## Conventions and the statement

**On the model.** The linear H$_6$ chain is represented by $L$ = 6 fixed, equally spaced sites $j=1,\dots,L$, with open ends and one orthonormal orbital per site:

$$H=\sum_{ij\sigma}h_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}+U\sum_j n_{j\uparrow}n_{j\downarrow}. \tag{1}$$

Here $h_{ij}=-t$ for $|i-j|=1$ and zero otherwise, $t$ and $U$ are real, and the orbital energy is the zero of energy. We write $N=N_\uparrow+N_\downarrow$, $K(\mu)=H-\mu N$, $\beta=1/k_BT$, $Z=\mathrm{Tr}\,e^{-\beta K}$ and $n=\langle N\rangle/L$. The spacing is the unit of length, and $L$ is kept general but finite in the proofs.

**On “bipartite”.** Let $\eta$ be the diagonal matrix with entries $\eta_j=(-1)^j$; on another bipartite lattice, $\eta_j=\pm1$ labels the two sublattices. Every bond joins opposite signs and $h$ is real and symmetric, so

$$\eta\,h^{\mathsf T}\eta=-h. \tag{2}$$

The diagonal of (2) gives $h_{jj}=0$, hence $\mathrm{tr}\,h=0$.

**On “measured from $\mu$”.** Let $|a\rangle$ be the eigenstates of $K(\mu)$, with eigenvalues $K_a$ and weights $p_a=e^{-\beta K_a}/Z$. For one spin direction, whose index is dropped,

$$A_{ij}(\omega;\mu)=\sum_{ab}(p_a+p_b)\langle a|c_i|b\rangle\langle b|c_j^\dagger|a\rangle\,\delta(\omega-K_b+K_a). \tag{3}$$

The energy $\omega$ is measured from $\mu$ because the differences are those of $K$.

**What is to be proved.** With the levels $E_a$ of each sector of $H$ in ascending order, multiplicities included,

$$E_a(N_\uparrow,N_\downarrow)=E_a(L-N_\uparrow,L-N_\downarrow)+U(N-L), \tag{4}$$

$$n(\mu,T)-1=1-n(U-\mu,T), \tag{5}$$

$$A_{ij}(\omega;U-\mu)=\eta_i\eta_j\,A_{ji}(-\omega;\mu). \tag{6}$$

Each derivation reaches (4) to (6) without the other. The statements at $\mu=U/2$ are then drawn from these three equations.

## First derivation: a unitary operator on Fock space

**The substitution $c_j\to(-1)^jc_j^\dagger$ is carried out by an operator.** For each spin orbital define $u_{j\sigma}=c^\dagger_{j\sigma}-\eta_jc_{j\sigma}$. The anticommutation rules give $uu^\dagger=u^\dagger u=1$. Conjugation by $u_{j\sigma}$ turns $c_{j\sigma}$ into $-\eta_jc^\dagger_{j\sigma}$ and reverses the sign of every other annihilator. In the product $P=\prod_{j\sigma}u_{j\sigma}$, taken in any fixed order, the other factors, odd in number, supply one net minus sign. Therefore

$$Pc_{j\sigma}P^\dagger=\eta_jc^\dagger_{j\sigma},\qquad Pn_{j\sigma}P^\dagger=1-n_{j\sigma}. \tag{7}$$

So $P$ maps the sector $(N_\uparrow,N_\downarrow)$ one to one onto $(L-N_\uparrow,L-N_\downarrow)$.

**Two minus signs cancel in the hopping.** By (7),

$$Pc_i^\dagger c_jP^\dagger=\eta_i\eta_j\,c_ic_j^\dagger=\eta_i\eta_j(\delta_{ij}-c_j^\dagger c_i).$$

The matrix $h$ is thus replaced by $-\eta h^{\mathsf T}\eta$, and a constant $\mathrm{tr}\,h$ appears for each spin. By (2) the matrix is unchanged and the constant vanishes: the sign from reordering the fermions cancels the sign $\eta_i\eta_j=-1$ of the bond.

**The interaction produces the shift.** Summing $(1-n_{j\uparrow})(1-n_{j\downarrow})$ over sites gives $L-N+\sum_jn_{j\uparrow}n_{j\downarrow}$, so

$$PHP^\dagger=H+U(L-N). \tag{8}$$

Let $H|\psi\rangle=E|\psi\rangle$ with $N$ electrons. In (8) applied to $P|\psi\rangle$, the operator $L-N$ takes its value in the image state, which by (7) is opposite to its value in $|\psi\rangle$. Hence

$$HP|\psi\rangle=\big[E-U(N-L)\big]P|\psi\rangle .$$

The shift is common to the whole sector and preserves the order of its levels, which proves (4).

**The chemical potential is reflected about $U/2$.** Combining (8) with $P(N-L)P^\dagger=L-N$,

$$PK(\mu)P^\dagger=K(U-\mu)+(U-\mu)L-\mu L. \tag{9}$$

The constant drops out of the normalised density operator, so $P$ maps the thermal state at $\mu$ onto the thermal state at $U-\mu$ and the same temperature. It also maps $N-L$ onto $L-N$, and (5) follows.

**Addition and removal change places.** By (9) the states $P|a\rangle$ are the eigenstates of $K(U-\mu)$, with the same weights $p_a$ and the same level differences. Insert them in (3) and use $P^\dagger c_iP=\eta_ic_i^\dagger$:

$$A_{ij}(\omega;U-\mu)=\eta_i\eta_j\sum_{ab}(p_a+p_b)\langle a|c_i^\dagger|b\rangle\langle b|c_j|a\rangle\,\delta(\omega-K_b+K_a).$$

Exchanging the labels $a$ and $b$ turns the sum into $A_{ji}(-\omega;\mu)$, which proves (6).

## Second derivation: auxiliary fields and determinants

**The interaction is traded for a sum over Ising fields.** Give each spin its own chemical potential and put $\nu_\sigma=\mu_\sigma-U/2$. Then $K$ consists of a one-body part with matrix $h-\nu_\sigma$ and the site terms $U[n_\uparrow n_\downarrow-(n_\uparrow+n_\downarrow)/2]$. Cut $\beta$ into $M$ slices of length $\Delta\tau=\beta/M$. On each site,

$$e^{-\Delta\tau U[n_\uparrow n_\downarrow-(n_\uparrow+n_\downarrow)/2]}=\frac{1}{2}\sum_{s=\pm1}e^{\lambda s(n_\uparrow-n_\downarrow)},\qquad\cosh\lambda=e^{\Delta\tau U/2}. \tag{10}$$

Both sides equal 1 on an empty or doubly occupied site and $\cosh\lambda$ on a singly occupied one.

**At fixed fields the electrons are free.** Let $S_l$ be the diagonal matrix of the fields $s_{jl}$ in slice $l$, and count $\sigma=\pm1$. One electron is propagated by the $L\times L$ matrices

$$b_{l\sigma}=e^{\Delta\tau\nu_\sigma}e^{-\Delta\tau h}e^{\sigma\lambda S_l},\qquad Y_\sigma=b_{M\sigma}\cdots b_{1\sigma}.$$

The corresponding Fock-space operator $\hat Y_\sigma$ acts on each orbital of a Slater determinant by $Y_\sigma$. Its trace over $r$-electron states is the sum of the principal $r\times r$ minors of $Y_\sigma$, and the sum over $r$ is $\det(1+Y_\sigma)$. The Lie–Trotter product formula then gives

$$Z=\lim_{M\to\infty}\frac{1}{2^{LM}}\sum_s w(s,\nu),\qquad w=\prod_\sigma\det(1+Y_\sigma). \tag{11}$$

**Reversing the fields inverts the matrices.** Define $\tilde b=\eta(b^{-1})^{\mathsf T}\eta$. Inversion and transposition each reverse a product, so this operation keeps the order of factors. By (2) it leaves $e^{-\Delta\tau h}$ unchanged, and it inverts the two diagonal factors of $b_{l\sigma}$. Thus

$$b_{l\sigma}(-s,-\nu)=\tilde b_{l\sigma}(s,\nu), \tag{12}$$

and the same holds for any product of slices. Now $\det(1+Y)=\det Y\,\det(1+Y^{-1})=\det Y\,\det(1+\tilde Y)$, and $\mathrm{tr}\,h=0$ gives

$$\det Y_\sigma=e^{\beta L\nu_\sigma+\sigma\lambda\Sigma},\qquad\Sigma=\sum_{jl}s_{jl}.$$

The factors containing $\Sigma$ cancel between the two spins:

$$w(s,\nu)=e^{\beta L(\nu_\uparrow+\nu_\downarrow)}\,w(-s,-\nu). \tag{13}$$

The sum over $s$ contains $-s$ together with $s$. For every $M$, and so in the limit,

$$Z(\nu_\uparrow,\nu_\downarrow)=e^{\beta L(\nu_\uparrow+\nu_\downarrow)}Z(-\nu_\uparrow,-\nu_\downarrow). \tag{14}$$

For equal chemical potentials this reads $\ln Z(\mu)=\beta L(\nu_\uparrow+\nu_\downarrow)+\ln Z(U-\mu)$, with $\nu_\uparrow=\nu_\downarrow=\mu-U/2$. Applying $(\beta L)^{-1}\partial_\mu$ proves (5).

**The levels can be recovered from the trace.** With $Z_{N_\uparrow,N_\downarrow}=\sum_ae^{-\beta E_a(N_\uparrow,N_\downarrow)}$,

$$Z=\sum_{N_\uparrow,N_\downarrow}e^{\beta(\nu_\uparrow N_\uparrow+\nu_\downarrow N_\downarrow)}\,e^{\beta UN/2}\,Z_{N_\uparrow,N_\downarrow}.$$

Both sides of (14) are polynomials in $e^{\beta\nu_\uparrow}$ and $e^{\beta\nu_\downarrow}$. Equating coefficients,

$$Z_{N_\uparrow,N_\downarrow}=e^{-\beta U(N-L)}Z_{L-N_\uparrow,L-N_\downarrow}$$

for every $\beta>0$. Exponentials with distinct exponents are linearly independent, so the exponents and their multiplicities agree. This proves (4).

**The spectral function comes from the same matrices.** For $0<\tau<\beta$ put $O(\tau)=e^{\tau K}Oe^{-\tau K}$ and define

$$G_{ij}(\tau)=\langle c_i(\tau)c_j^\dagger\rangle,\qquad\bar G_{ij}(\tau)=\langle c_i^\dagger(\tau)c_j\rangle .$$

At fixed fields and $\tau=l\Delta\tau$, the annihilators evolve with $X=b_l\cdots b_1$ and the creators with $(X^{-1})^{\mathsf T}$. For the equal-time matrix $g^0_{ij}=\langle c_ic_j^\dagger\rangle$, cyclicity of the trace gives $\langle c_j^\dagger c_i\rangle=(Yg^0)_{ij}$. The anticommutator then requires $(1+Y)g^0=1$. The two functions at fixed fields are therefore

$$g=X(1+Y)^{-1},\qquad\bar g=(X^{-1})^{\mathsf T}\big[1+(Y^{-1})^{\mathsf T}\big]^{-1}.$$

Equation (12) yields $g(-s,-\nu)=\eta\,\bar g(s,\nu)\,\eta$. Where $1+Y$ is singular, the products $wg$ and $w\bar g$ are defined by continuity. Average with the weights $w$; the prefactors in (13) and (14) cancel. Letting $M\to\infty$ at rational $\tau/\beta$, and extending by continuity in $\tau$,

$$G_{ij}(\tau;U-\mu)=\eta_i\eta_j\,\bar G_{ij}(\tau;\mu). \tag{15}$$

Inserting eigenstates and comparing with (3),

$$G_{ij}(\tau)=\int\frac{e^{-\omega\tau}A_{ij}(\omega)}{1+e^{-\beta\omega}}\,d\omega,\qquad\bar G_{ij}(\tau)=\int\frac{e^{-\omega\tau}A_{ji}(-\omega)}{1+e^{-\beta\omega}}\,d\omega .$$

Each side of (15) is a finite sum of exponentials in $\tau$. Their linear independence proves (6).

## Reading the result at $\mu=U/2$

**On “at all temperatures”.** At $\mu=U/2$, (5) becomes $n-1=1-n$. So $n=1$ for every $T>0$ and in the limit $T\to0$. At $T>0$ no other chemical potential gives $n=1$: every particle number has positive weight, so $\partial n/\partial\mu=\beta(\langle N^2\rangle-\langle N\rangle^2)/L>0$.

The plot below shows $n(\mu,T)$ for the shortest chain, $L=2$, with the assumed values $t$ = 1.5 eV and $U$ = 6 eV, at $k_BT$ = 0.2, 1 and 3 eV. Heating washes out the steps and the plateau at half filling, but every curve passes through $n=1$ at $\mu=U/2$ = 3 eV. Each curve is unchanged by a half turn about that point, as (5) requires for any $L$.

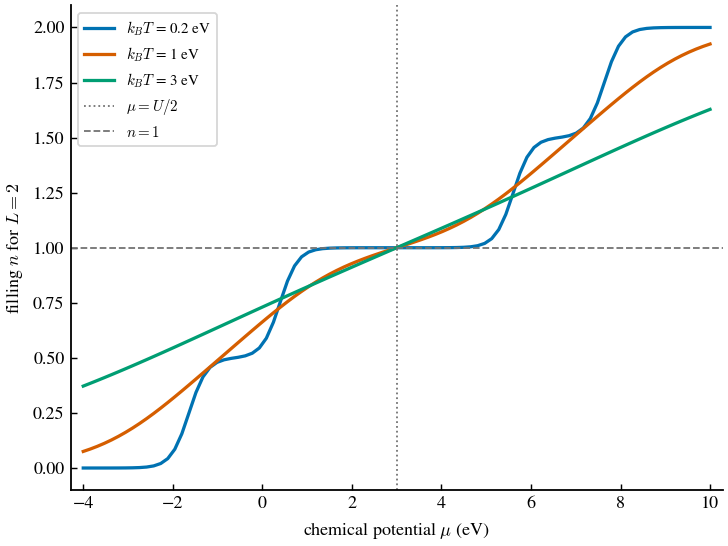

**On $k$ in a chain with ends.** For a normalised orbital $\phi_k$ define $A(k,\omega)=\sum_{ij}\phi_k(i)^*A_{ij}(\omega)\phi_k(j)$. Equation (6) relates this to the spectrum of the orbital $\eta\phi_k^*$ at $-\omega$. On a ring with even $L$ and $\phi_k=e^{ikj}/\sqrt L$, that orbital is $\phi_{Q-k}$ with $Q=\pi$. For the open chain take the real normalised orbitals

$$\phi_k(j)\propto\sin kj,\qquad k=\frac{\pi m}{L+1},\quad m=1,\dots,L.$$

Since $\sin[(\pi-k)j]=-(-1)^j\sin kj$, the partner is $-\phi_{\pi-k}$, and its sign cancels in $A$. In both cases $A(k,\omega;U-\mu)=A(Q-k,-\omega;\mu)$, so at $\mu=U/2$ the spectrum obeys

$$A(k,\omega)=A(Q-k,-\omega). \tag{16}$$

In H$_6$ this pairs the orbitals $m$ and $L+1-m$. The local spectrum $A_{jj}$ is even in $\omega$ by (6). A single $A(k,\omega)$ need not be: at $U=0$ it is $\delta(\omega-\epsilon_k)$, with $\epsilon_k=-t(e^{ik}+e^{-ik})$.

## The six-site model in numbers

**Two electrons against ten.** Take the assumed model parameters $t$ = 1.5 eV and $U$ = 6 eV. The sectors $(1,1)$ and $(5,5)$ each have 36 states, labelled by the positions of two electrons or of two holes. In $(5,5)$ five sites are doubly occupied if the holes coincide, and four otherwise. Equation (4) requires a level difference of $4U$ = 24.000 eV. Diagonalising the two matrices gives:

| Level | $E(1,1)$ in eV | $E(5,5)$ in eV | Difference in eV |
|---|---|---|---|
| Lowest | -4.849 | 19.151 | 24.000 |
| Second | -4.573 | 19.427 | 24.000 |
| Third | -3.779 | 20.221 | 24.000 |

**One field configuration.** Choose $k_BT$ = 1 eV, $\mu$ = 3.2 eV for both spins, and $M$ = 3, so that $\lambda$ = 1.657. Take the slices $({+}{+}{-}{+}{-}{+})$, $({+}{-}{-}{+}{+}{+})$ and $({-}{+}{+}{+}{-}{-})$ in order of increasing $l$. The determinants give $w(s,\nu)/w(-s,-\nu)$ = 11.023, and the factor in (13) is $e^{\beta L(\nu_\uparrow+\nu_\downarrow)}$ = 11.023.

## What each route assumes

**Both routes** use orthonormal fermion orbitals, a finite lattice, one value of $U$ on all sites, and condition (2). Neither uses translation invariance.

A second-neighbour element $h_{j,j+2}=h_{j+2,j}=-t'$ violates (2), because $h\to-\eta h^{\mathsf T}\eta$ reverses its sign. Both proofs then relate the model with $t'$ to the model with $-t'$. For an assumed $t'$ = 0.3 eV, the lowest levels of $(5,5)$ and $(1,1)$ differ by 25.372 eV, which exceeds $4U$. With $t'$ reversed in the $(5,5)$ sector the difference is 24.000 eV, equal to $4U$ again.

**The operator route** needs the interaction to return to itself under (7), up to a multiple of $N$ and a constant. It needs no temperature to prove (4), and it pairs the eigenvectors as well as the levels. Since $n_j-1\to-(n_j-1)$ for $n_j=n_{j\uparrow}+n_{j\downarrow}$, any term $\sum_{i<j}V_{ij}(n_i-1)(n_j-1)$ is invariant. Equations (4) to (6) therefore survive a Coulomb interaction between the net charges of the hydrogen atoms.

**The determinant route** needs the on-site form of the interaction for (10), the product formula for (11), and opposite coupling of the two spins to the field for (13). It works at $T>0$ and reaches levels and spectra through the linear independence of finitely many exponentials. For $U<0$ the coupling $\lambda$ is imaginary; no step involves complex conjugation, so the proof stands. It does not assume positive weights, but it yields a statement about their sign. At $\nu_\sigma=0$ we have $Y_\downarrow(s)=Y_\uparrow(-s)=\tilde Y_\uparrow(s)$, and so

$$w=e^{-\lambda\Sigma}\,\big[\det(1+Y_\uparrow)\big]^2 .$$

For real $h$, $U\ge0$ and $\mu=U/2$, the weight of every field configuration is non-negative.